# Appendix: Self-limited but non-uniform growth from by-product site blocking

## A.1 Surface model

One cycle of atomic layer deposition is taken to consist of a precursor pulse, a purge, a co-reactant pulse and a second purge. The precursor is a metal β-diketonate $\mathrm{ML}_n$, with metal M and ligand L. The by-product is the protonated ligand HL, a β-diketone. Subscripts $p$ and $b$ refer to precursor and by-product, and $p_p$ and $p_b$ are their partial pressures at the surface. The surface obeys three premises.

**S1 (sites).** The oxide carries $\sigma$ equivalent sites per unit area. A site is free, holds one precursor fragment, or holds one by-product molecule. The corresponding fractions are $\phi$, $\theta_p$ and $\theta_b$, with $\phi+\theta_p+\theta_b=1$. Each precursor pulse starts from $\phi=1$.

**S2 (irreversible competition).** With $\ast$ denoting a free site, the surface reactions are

$$
\mathrm{ML}_n+\ast\;\longrightarrow\;(\mathrm{ML}_{n-\nu})^{\ast}+\nu\,\mathrm{HL},
\qquad
\mathrm{HL}+\ast\;\longrightarrow\;(\mathrm{HL})^{\ast}.
$$

The number $\nu>0$ counts the by-product molecules released into the gas at the moment a precursor molecule adsorbs. Their hydrogen comes from hydroxyl groups that are counted as part of the site. A free site undergoes the two reactions with probabilities per unit time $k_pp_p$ and $k_bp_b$, whatever the state of its neighbours. The temperature $T$ is uniform and constant, and $k_p$ and $k_b$ are positive constants. During the precursor pulse and the following purge, adsorbed species do not desorb, migrate, displace one another or react with the gas.

**S3 (reset).** The co-reactant step removes all ligands and all adsorbed by-product, incorporates one metal atom into the oxide for each precursor fragment, and restores $\sigma$ free sites per unit area. The oxide contains $\rho$ metal atoms per unit volume.

By S1 and S3, a cycle adds $\sigma\theta_p$ metal atoms per unit area, where $\theta_p$ is taken at the end of the precursor pulse. The growth per cycle, expressed as a thickness, is therefore

$$
g=g_0\,\theta_p,\qquad g_0=\frac{\sigma}{\rho}. \tag{A1}
$$

The rate constants can be written in terms of sticking probabilities. In an ideal gas with a Maxwell velocity distribution, molecules of mass $m_i$ strike a wall with the Hertz–Knudsen flux $p_i/\sqrt{2\pi m_ik_BT}$, where $k_B$ is the Boltzmann constant. One site has the area $1/\sigma$. If a molecule that strikes a free site reacts with probability $\beta_i$, then

$$
k_i=\frac{\beta_i}{\sigma\sqrt{2\pi m_ik_BT}},\qquad
\kappa\equiv\frac{k_b}{k_p}=\frac{\beta_b}{\beta_p}\sqrt{\frac{m_p}{m_b}}. \tag{A2}
$$

## A.2 Saturation at a fixed pressure ratio

Premise S2 gives the rate equations

$$
\frac{d\theta_p}{dt}=k_pp_p\,\phi,\qquad
\frac{d\theta_b}{dt}=k_bp_b\,\phi. \tag{A3}
$$

For $p_p>0$, define the competition ratio $r$ and the dimensionless local dose $D$ by

$$
r=\frac{k_bp_b}{k_pp_p},\qquad D(t)=k_p\int_0^t p_p\,dt'. \tag{A4}
$$

Dividing (A3) by $dD/dt=k_pp_p$ and using $\phi=1-\theta_p-\theta_b$ gives

$$
\frac{d\theta_p}{dD}=\phi,\qquad
\frac{d\theta_b}{dD}=r\phi,\qquad
\frac{d\phi}{dD}=-(1+r)\,\phi. \tag{A5}
$$

Let the ratio $p_b/p_p$ be fixed during the pulse, while the two pressures themselves may vary. Then $r$ is constant, and the last equation with $\phi(0)=1$ has the solution $\phi=e^{-(1+r)D}$. Inserting this into the first two equations and integrating from zero coverage yields

$$
\theta_p=\frac{1-e^{-(1+r)D}}{1+r},\qquad \theta_b=r\,\theta_p. \tag{A6}
$$

The superscript $\infty$ denotes the limit of infinite dose, called saturation. In this limit

$$
\boxed{\;\theta_p^\infty=\frac{1}{1+r}=\frac{1}{1+k_bp_b/(k_pp_p)}\;} \tag{A7}
$$

and $\theta_b^\infty=r/(1+r)$. Equation (A7) rests on S1, S2 and a constant pressure ratio.

The growth is self-limited. The coverage that any further dose can add is $\theta_p^\infty-\theta_p=e^{-(1+r)D}/(1+r)$, which tends to zero as $D$ grows. Multiplying both pressures by a common factor greater than one shortens the time needed to reach a given $D$ and leaves $\theta_p^\infty$ unchanged.

The saturated growth nevertheless depends on the gas composition. Two places held at different constant ratios $r_1$ and $r_2$ have, by (A1) and (A7),

$$
\frac{g_1^\infty}{g_2^\infty}=\frac{1+r_2}{1+r_1}. \tag{A8}
$$

Both places end with no free sites, but they have divided their sites differently between the species that carries metal and the species that does not. A growth per cycle that has become independent of dose at every place thus does not imply a uniform film.

## A.3 A ratio that changes during the pulse

Let $r\ge0$ now vary with time. The last equation of (A5) gives $0<\phi\le e^{-D}$ for a bounded $r$, so the occupied fraction $\theta=1-\phi$ rises monotonically from 0 to 1 as $D\to\infty$ and can serve as the independent variable. Dividing $d\theta_p=\phi\,dD$ by $d\theta=(1+r)\phi\,dD$ and integrating gives

$$
\theta_p^\infty=\int_0^1\frac{d\theta}{1+r(\theta)}. \tag{A9}
$$

Here $r(\theta)$ is the ratio present at the moment when the fraction $\theta$ of the sites is occupied. The saturated coverage is the average of $1/(1+r)$ over the filling of the surface, and it reduces to (A7) for constant $r$. Gas that arrives when a fraction $\phi$ of the sites remains free can add at most $\phi$ to the coverage, whatever its composition.

## A.4 By-product generated in a flow channel

When the by-product comes from the surface reaction itself, $r$ follows from the transport of both gases. Two further premises specify this transport.

**F1 (plug flow).** An inert carrier flows in the $x$ direction with uniform, constant velocity $v$ between two parallel plates a distance $h$ apart. Both plates obey S1–S3. Precursor and by-product are dilute ideal gases that do not alter the flow. Their pressures are uniform across the gap, they do not diffuse along $x$, and they do not react in the gas phase.

**F2 (inlet and initial state).** At $t=0$ the channel contains pure carrier. During the pulse, precursor enters at $x=0$ with a pressure $p_0(t)>0$. No by-product enters there.

A slice of length $dx$ and unit width contains $p_ih\,dx/(k_BT)$ molecules of species $i$ and is bounded by $2\sigma\,dx$ sites. Each precursor adsorption removes one precursor molecule from the gas and adds $\nu$ by-product molecules. Each by-product adsorption removes one by-product molecule. The balances for the slice are therefore

$$
\begin{aligned}
\frac{\partial p_p}{\partial t}+v\frac{\partial p_p}{\partial x}&=-\frac{2\sigma k_BT}{h}\,k_pp_p\,\phi,\\
\frac{\partial p_b}{\partial t}+v\frac{\partial p_b}{\partial x}&=\frac{2\sigma k_BT}{h}\,(\nu k_pp_p-k_bp_b)\,\phi.
\end{aligned} \tag{A10}
$$

Introduce the retarded time $t_r=t-x/v$, which is the time at which the gas now at $x$ entered the channel. In the variables $(x,t_r)$, the operator $\partial_t+v\,\partial_x$ becomes $v\,\partial_x$ at fixed $t_r$, and the time derivative in (A3) becomes $\partial/\partial t_r$ at fixed $x$. No reactive gas reaches $x$ before $t_r=0$, so $\phi=1$ there up to that moment.

Define the depletion length $\ell$, the reduced position $\xi$, the inlet dose $\tau$ and the reduced pressures $y$ and $z$ by

$$
\ell=\frac{vh}{2\sigma k_BT\,k_p},\quad
\xi=\frac{x}{\ell},\quad
\tau=k_p\int_0^{t_r}p_0\,dt',\quad
y=\frac{p_p}{p_0(t_r)},\quad
z=\frac{p_b}{p_0(t_r)}. \tag{A11}
$$

The factor $p_0(t_r)$ is constant in a derivative at fixed $t_r$ and cancels from (A10). In (A3) it is absorbed by $d\tau=k_pp_0\,dt_r$. The four equations become

$$
\frac{\partial y}{\partial\xi}=-y\phi,\qquad
\frac{\partial z}{\partial\xi}=(\nu y-\kappa z)\,\phi, \tag{A12}
$$

$$
\frac{\partial\theta_p}{\partial\tau}=y\phi,\qquad
\frac{\partial\theta_b}{\partial\tau}=\kappa z\phi, \tag{A13}
$$

with $y=1$ and $z=0$ at $\xi=0$, and with $\theta_p=\theta_b=0$ at $\tau=0$. The whole pulse passes every position, delayed by $x/v$, so the final value of $\tau$ is the same throughout the channel. The height, shape and duration of the pulse enter through this one number.

## A.5 Solution of the channel equations

**Step 1: the gas composition.** Both right-hand sides of (A12) contain the factor $\phi$. It is removed by the variable

$$
s(\xi,\tau)=\int_0^\xi\phi(\xi',\tau)\,d\xi', \tag{A14}
$$

which measures the free surface upstream of $\xi$. At finite dose $\partial s/\partial\xi=\phi>0$, so $s$ can replace $\xi$ at fixed $\tau$. Equations (A12) become

$$
\frac{dy}{ds}=-y,\qquad \frac{dz}{ds}=\nu y-\kappa z, \tag{A15}
$$

with $y=1$ and $z=0$ at $s=0$. The first gives $y=e^{-s}$. The second then reads $d(e^{\kappa s}z)/ds=\nu e^{(\kappa-1)s}$, and integration gives

$$
y(s)=e^{-s},\qquad z(s)=\nu\,\frac{e^{-s}-e^{-\kappa s}}{\kappa-1}. \tag{A16}
$$

For $\kappa=1$ the same integration gives $z=\nu se^{-s}$, which is the limit of (A16); expressions with the denominator $\kappa-1$ are understood as their limits in that case. The competition ratio $r=\kappa z/y$ and its derivative are

$$
r(s)=\nu\kappa\,\frac{1-e^{-(\kappa-1)s}}{\kappa-1},\qquad
\frac{dr}{ds}=\nu\kappa\,e^{-(\kappa-1)s}>0. \tag{A17}
$$

The ratio starts from $r(0)=0$ and rises with the amount of free surface that the gas has passed.

**Step 2: the evolution of $s$.** Adding the two equations (A13) gives $\partial\phi/\partial\tau=-(y+\kappa z)\phi$. Define

$$
W(s)=\int_0^s(y+\kappa z)\,ds'=(1+\nu)\left(1-e^{-s}\right)-z(s). \tag{A18}
$$

The second form follows because (A15) implies $y+\kappa z=-(1+\nu)\,dy/ds-dz/ds$. With $\phi=\partial s/\partial\xi$, the equation for $\phi$ becomes

$$
\frac{\partial}{\partial\xi}\left[\frac{\partial s}{\partial\tau}+W(s)\right]=0.
$$

At the inlet $s=0$ for every $\tau$, and $W(0)=0$, so the bracket vanishes there and hence at every $\xi$. At $\tau=0$ all sites are free, so $s=\xi$. Separation of variables then gives

$$
\frac{\partial s}{\partial\tau}=-W(s),\qquad
\tau=\int_s^\xi\frac{ds'}{W(s')}. \tag{A19}
$$

The integrand $y+\kappa z$ in (A18) is positive and bounded, so $0<W(s)\le Cs$ for $s>0$ with some constant $C$. For $\xi>0$ the integral in (A19) therefore increases monotonically from zero and diverges as its lower limit falls from $\xi$ to 0. It determines one value of $s$ for each dose, and $s\to0$ as $\tau\to\infty$.

**Step 3: the free fraction.** Differentiating the integral in (A19) with respect to $\xi$ at fixed $\tau$ gives $0=1/W(\xi)-(\partial s/\partial\xi)/W(s)$. Hence

$$
\phi=\frac{W(s)}{W(\xi)}, \tag{A20}
$$

which tends to zero at every position as $\tau\to\infty$.

**Step 4: the precursor coverage.** At fixed $\xi$, equation (A19) gives $d\tau=-ds/W(s)$. Inserting this, (A16) and (A20) into the first equation of (A13) cancels $W(s)$ and leaves $d\theta_p=-e^{-s}\,ds/W(\xi)$. Integration from the initial value $s=\xi$ yields

$$
\theta_p(\xi,\tau)=\frac{e^{-s}-e^{-\xi}}{W(\xi)}. \tag{A21}
$$

Equations (A19)–(A21) give the state of the surface at every position and dose, with the inlet values understood as the limits $\xi\to0$.

## A.6 The saturated profile

Setting $s=0$ in (A21) gives $\theta_p^\infty=(1-e^{-\xi})/W(\xi)$. Since $y+\kappa z=(1+r)e^{-s}$, the two forms of (A18) turn this into

$$
\boxed{\;\theta_p^\infty(\xi)=\frac{1}{1+\bar r(\xi)},\qquad
\bar r(\xi)=\frac{\int_0^\xi r(s)\,e^{-s}\,ds}{\int_0^\xi e^{-s}\,ds}=\nu-\frac{z(\xi)}{1-e^{-\xi}}\;} \tag{A22}
$$

where $z(\xi)$ is the function (A16) evaluated at $s=\xi$. The result has the form of (A7), with the fixed ratio replaced by a weighted mean of the ratios that the position experiences during the pulse. It rests on S1, S2, F1 and F2, and it has the following consequences.

**Independence of dose.** Neither $p_0$ nor the pulse length appears in (A22). The relative shortfall from saturation is

$$
\varepsilon\equiv1-\frac{\theta_p}{\theta_p^\infty}=\frac{1-e^{-s}}{1-e^{-\xi}}, \tag{A23}
$$

and it tends to zero with $s$. In the same limit $y\to1$ and $z\to0$, so the gas becomes pure precursor in carrier throughout the channel. By S2 this gas cannot displace the by-product already adsorbed.

**Monotonic decrease downstream.** Because $r(s)$ increases from zero, its weighted mean satisfies $0<\bar r(\xi)<r(\xi)$ for $\xi>0$. Differentiating the quotient of integrals in (A22) gives

$$
\frac{d\bar r}{d\xi}=\frac{r(\xi)-\bar r(\xi)}{e^{\xi}-1}>0. \tag{A24}
$$

The saturated coverage therefore falls strictly along the flow. It lies between $1/(1+r(\xi))$ and 1, which are the values that (A7) gives for the first gas to arrive and for the gas at saturation.

**Behaviour near the inlet.** For small $s$, equation (A17) gives $r=\nu\kappa s+O(s^2)$, so $\bar r=\nu\kappa\xi/2+O(\xi^2)$. The coverage tends to 1 at the inlet, with the slope

$$
\left.\frac{d\theta_p^\infty}{dx}\right|_{x=0}=-\frac{\nu\kappa}{2\ell}=-\frac{\nu\sigma k_BT\,k_b}{vh}. \tag{A25}
$$

This slope is proportional to the rate constant of the by-product and independent of that of the precursor.

**Behaviour far downstream.** For $\kappa>0$, $z(\xi)\to0$ as $\xi\to\infty$, so $\bar r\to\nu$ and $\theta_p^\infty\to1/(1+\nu)$. This lower bound is set by the stoichiometry. For a by-product that does not adsorb, $\kappa=0$, equation (A17) gives $r=0$ and thus $\theta_p^\infty=1$ at every position. Precursor depletion without blocking therefore leaves the saturated film uniform.

**Balance of the by-product.** Consider a channel of length $x_{\mathrm{out}}$, put $\Lambda=x_{\mathrm{out}}/\ell$, and count molecules per unit width in units of $2\sigma\ell$. The by-product that leaves in an interval $dt_r$ is $vhp_0z\,dt_r/(k_BT)=2\sigma\ell\,z\,d\tau$. Using $d\tau=-ds/W(s)$ at the outlet, then (A18) and $\theta_b^\infty=1-\theta_p^\infty$, gives

$$
\int_0^\infty z\big|_{\xi=\Lambda}\,d\tau=\int_0^\Lambda\frac{z(s)}{W(s)}\,ds=\int_0^\Lambda\left(\nu\theta_p^\infty-\theta_b^\infty\right)d\xi. \tag{A26}
$$

The outflow thus equals the amount released minus the amount readsorbed. With $\langle\theta_p^\infty\rangle$ denoting the mean over the channel length, the readsorbed fraction of the released by-product is

$$
f=\frac{1-\langle\theta_p^\infty\rangle}{\nu\,\langle\theta_p^\infty\rangle}. \tag{A27}
$$

**Repeated cycles.** Let each purge restore the initial gas state of F2, and let the gap $h$ be held constant. By S3 all cycles are then identical, and $N$ saturated cycles give the thickness $d(x)=Ng_0\theta_p^\infty(x/\ell)$. The ratio of the thicknesses at two positions is independent of $N$.

## A.7 Explicit solution for $\nu=1$ and $\kappa=2$

Put $u=1-e^{-s}$ and $u_0=1-e^{-\xi}$. For $\nu=1$ and $\kappa=2$, equations (A16)–(A18) reduce to

$$
z=u(1-u),\qquad r=2u,\qquad W=u(1+u).
$$

Since $du=(1-u)\,ds$, equation (A19) becomes $\partial u/\partial\tau=-u(1-u^2)$, with $u=u_0$ at $\tau=0$. The quantity $q=u^2/(1-u^2)$ then obeys $\partial q/\partial\tau=-2q$ and decays as $e^{-2\tau}$. Solving for $u$, and noting that $\varepsilon=u/u_0$ by (A23), gives

$$
\varepsilon=\frac{e^{-\tau}}{\sqrt{1-u_0^2+u_0^2e^{-2\tau}}},\qquad
\theta_p=(1-\varepsilon)\,\theta_p^\infty,\qquad
\theta_p^\infty=\frac{1}{2-e^{-\xi}}. \tag{A28}
$$

At fixed $\tau>0$ the shortfall increases with $u_0$, so the outlet is the last position to come within a given $\varepsilon$ of saturation. Solving the first relation for the dose gives

$$
\tau_\varepsilon=\frac12\ln\frac{1-\varepsilon^2u_0^2}{\varepsilon^2\left(1-u_0^2\right)}. \tag{A29}
$$

The saturated profile has the antiderivative $\tfrac12\ln(2e^{\xi}-1)$, which vanishes at the inlet, so its mean is

$$
\langle\theta_p^\infty\rangle=\frac{\ln\left(2e^{\Lambda}-1\right)}{2\Lambda}. \tag{A30}
$$

## A.8 Numerical illustration: a β-diketonate on a model gate oxide

A model gate oxide is grown at $T=$ 500 K on both walls of a channel with gap $h=$ 2 mm and length $x_{\mathrm{out}}=$ 300 mm. The carrier velocity is $v=$ 5 m/s, and the pulses are rectangular with $p_0=$ 2 Pa. The following parameters are assumed, so all the results belong to the model:

- site density $\sigma=$ 1 nm$^{-2}$ and metal density $\rho=$ 25 nm$^{-3}$;
- molecular masses of 400 amu for the precursor and 100 amu for the β-diketone;
- sticking probabilities $\beta_p=$ 0.001 and $\beta_b=$ 0.001;
- release of $\nu=$ 1 β-diketone molecule per adsorbed precursor molecule.

Equation (A2) gives $k_p=$ 5.89 Pa$^{-1}$ s$^{-1}$ and $k_b=$ 11.8 Pa$^{-1}$ s$^{-1}$. Their ratio is $\kappa=2$, so Section A.7 applies. The depletion length is $\ell=$ 123 mm, the reduced channel length is $\Lambda=$ 2.44, and the growth per cycle without blocking is $g_0=$ 0.0400 nm. A pulse of duration $t_p$ supplies the dose $\tau=k_pp_0t_p$, and (A28) and (A1) give the following coverages and saturated growth per cycle.

| $x$ (mm) | $\theta_p$, $t_p=$ 0.1 s | $\theta_p$, $t_p=$ 0.3 s | $\theta_p$, $t_p=$ 1 s | $\theta_p^\infty$ | $g^\infty$ (nm) |
|---|---|---|---|---|---|
| 0 | 0.692 | 0.971 | 1.000 | 1.000 | 0.0400 |
| 75 | 0.452 | 0.664 | 0.686 | 0.686 | 0.0275 |
| 150 | 0.343 | 0.562 | 0.587 | 0.587 | 0.0235 |
| 225 | 0.265 | 0.514 | 0.544 | 0.544 | 0.0217 |
| 300 | 0.198 | 0.486 | 0.523 | 0.523 | 0.0209 |

By (A29), the whole channel is within $\varepsilon=$ 0.01 of saturation at the dose $\tau_\varepsilon=$ 5.50, which corresponds to a pulse of 0.467 s. After the pulse of 1 s the shortfall at the outlet is 1.9 × 10⁻⁵, so no extension of that pulse can add more than this fraction of the saturated growth at any position.

The position $x$ runs from inlet to outlet in the plot of the precursor coverage (A28), shown at saturation and for pulses of 0.3 s and 0.1 s, with $p_0=$ 2 Pa, $v=$ 5 m/s, $\nu=1$ and $\kappa=2$ held fixed. A longer pulse raises the coverage everywhere, but only up to the saturated profile. That profile is itself non-uniform, falling from 1 at the inlet to 0.523 at the outlet, just above its lower bound $1/(1+\nu)$.

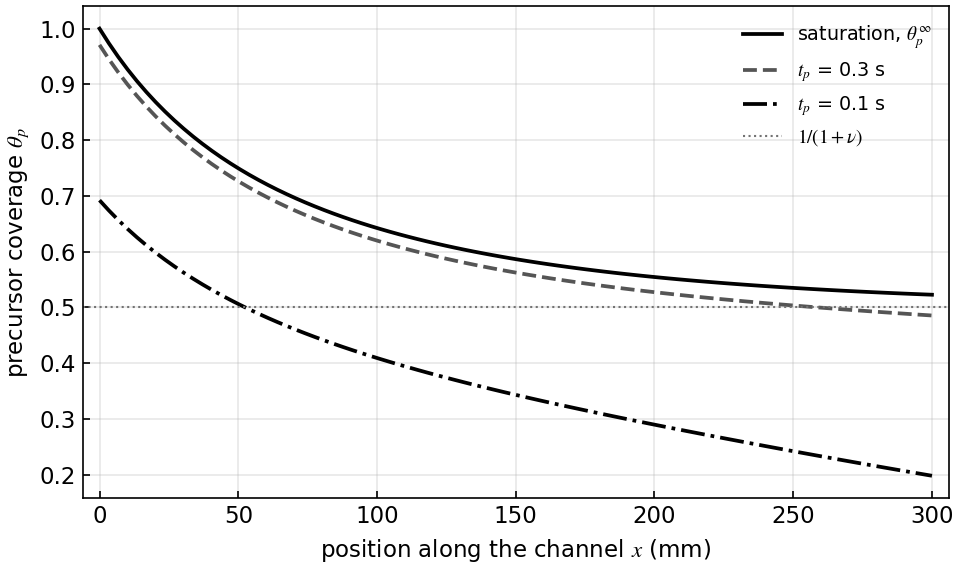

The first gas to reach the outlet has $r=$ 1.83. Held at that ratio, the surface would saturate at a precursor coverage of 0.354 according to (A7). As the upstream sites fill, the ratio falls towards zero, and its weighted mean at the outlet is $\bar r=$ 0.913, which gives $\theta_p^\infty=$ 0.523. The mean coverage of the channel is 0.633 by (A30), and by (A27) a fraction 0.580 of the released β-diketone is readsorbed.

After 100 saturated cycles the film is 4 nm thick at the inlet and 2.09 nm thick at the outlet, a decrease of 47.7%. Doubling the carrier velocity doubles $\ell$ and raises the outlet thickness to 2.35 nm. Doubling the precursor pressure or the pulse length leaves the saturated thickness unchanged at every position.